## One methyl group, two exits

Consider Al$_x$Ga$_{1-x}$As with $x$ = 0.3, grown from trimethylaluminium and arsine at 700 °C. In the model, arsine supplies the surface hydrogen and the gallium precursor brings no methyl groups.

The smallest model is one adsorbed methyl group with three states: methyl (M), methane that has left (G) and incorporated carbon (C). Both exits are irreversible, and there are no others:

- M → G at rate $k_H\theta_H$, where $\theta_H$ is the hydrogen coverage, held fixed;
- M → C at rate $k_C$, by dehydrogenation.

### Closed-form solution

The probabilities obey

$$\dot p_M=-(k_C+k_H\theta_H)\,p_M,\qquad \dot p_C=k_C\,p_M,\qquad \dot p_G=k_H\theta_H\,p_M .$$

Starting from $p_M(0)=1$ and $p_C(0)=p_G(0)=0$,

$$p_C(t)=f\left[1-e^{-(k_C+k_H\theta_H)t}\right],\qquad f=\frac{k_C}{k_C+k_H\theta_H}.$$

After a long time the group has become carbon with probability $f$.

### From one group to the layer

Let $m$ methyl groups reach the surface per incorporated group III atom. Each has the same probability $f$, so the mean number of carbon atoms per group III atom is $mf$. In a zinc-blende crystal the density of group III sites equals the density $N_V$ of group V sites. With the group III sites filled by group III atoms and carbon on group V sites,

$$\frac{[\mathrm C]}{N_V}=m\,\frac{k_C}{k_C+k_H\theta_H}.$$

### Clean limit and apparent energy

For $k_C\ll k_H\theta_H$,

$$[\mathrm C]\to N_V\,m\,\frac{k_C}{k_H\theta_H}\propto\frac{1}{\theta_H}.$$

Write $k_i=\nu_i e^{-E_i/k_BT}$ and define $E_{app}=-d\ln[\mathrm C]/d(1/k_BT)$. With $m$, $N_V$, $\theta_H$ and the prefactors $\nu_i$ independent of temperature, differentiation of the full formula gives

$$E_{app}=(1-f)(E_C-E_H).$$

In the clean limit $f\to0$, and $E_{app}\to E_C-E_H$. If $E_C>E_H$, carbon therefore rises with temperature at fixed $\theta_H$.

### Numbers

The assumed parameters are:

- $E_C$ = 2.4 eV and $E_H$ = 1.3 eV;
- $\nu_C=\nu_H$ = 10¹³ s⁻¹;
- $N_V$ = 2.2 × 10²² cm⁻³;
- 2 methyl groups reaching the surface per incorporated aluminium atom, so $m$ = 0.60.

At $T$ = (700 + 273.15) K the rate constants are then $k_C$ = 3.72 s⁻¹ and $k_H$ = 1.85 × 10⁶ s⁻¹. Two assumed coverages give:

| Quantity | Hydrogen-rich | Hydrogen-poor |
|---|---|---|
| $\theta_H$ | 0.1 | 10⁻⁵ |
| $f$ | 2.01 × 10⁻⁵ | 0.167 |
| [C], full formula (cm⁻³) | 2.65 × 10¹⁷ | 2.21 × 10²¹ |
| [C], clean limit (cm⁻³) | 2.65 × 10¹⁷ | 2.65 × 10²¹ |
| $E_{app}$ (eV) | 1.10 | 0.916 |

The clean-limit formula exceeds the full one by the factor $1/(1-f)$, which is 1.20 in the hydrogen-poor case. There, the apparent energy is lower than $E_C-E_H$ = 1.10 eV by the same factor. These concentrations and energies belong to the model with its assumed parameters.

The carbon concentration [C] is plotted against the hydrogen coverage $\theta_H$, from the full formula and from the clean limit, with the temperature fixed at 700 °C and $m$ at 0.60. At high coverage the two curves coincide and fall as $1/\theta_H$. They separate around $\theta_H=k_C/k_H$ = 2.01 × 10⁻⁶, where the two exits are equally fast; at lower coverage the full formula levels off towards $N_V m$, while the clean limit keeps rising.

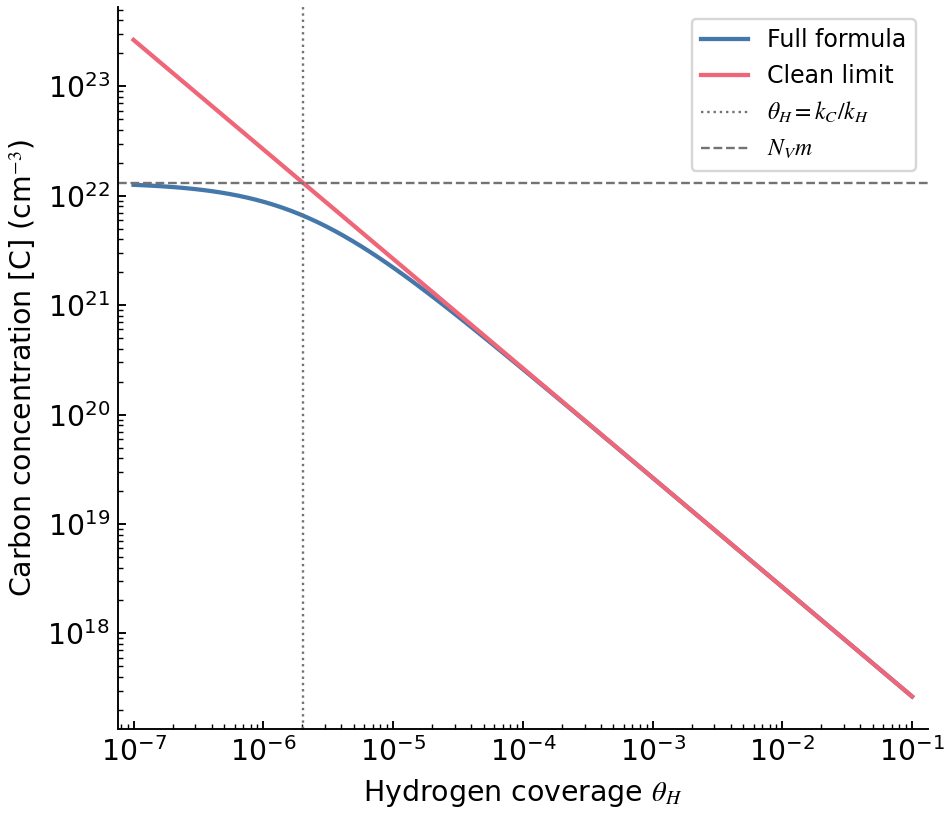

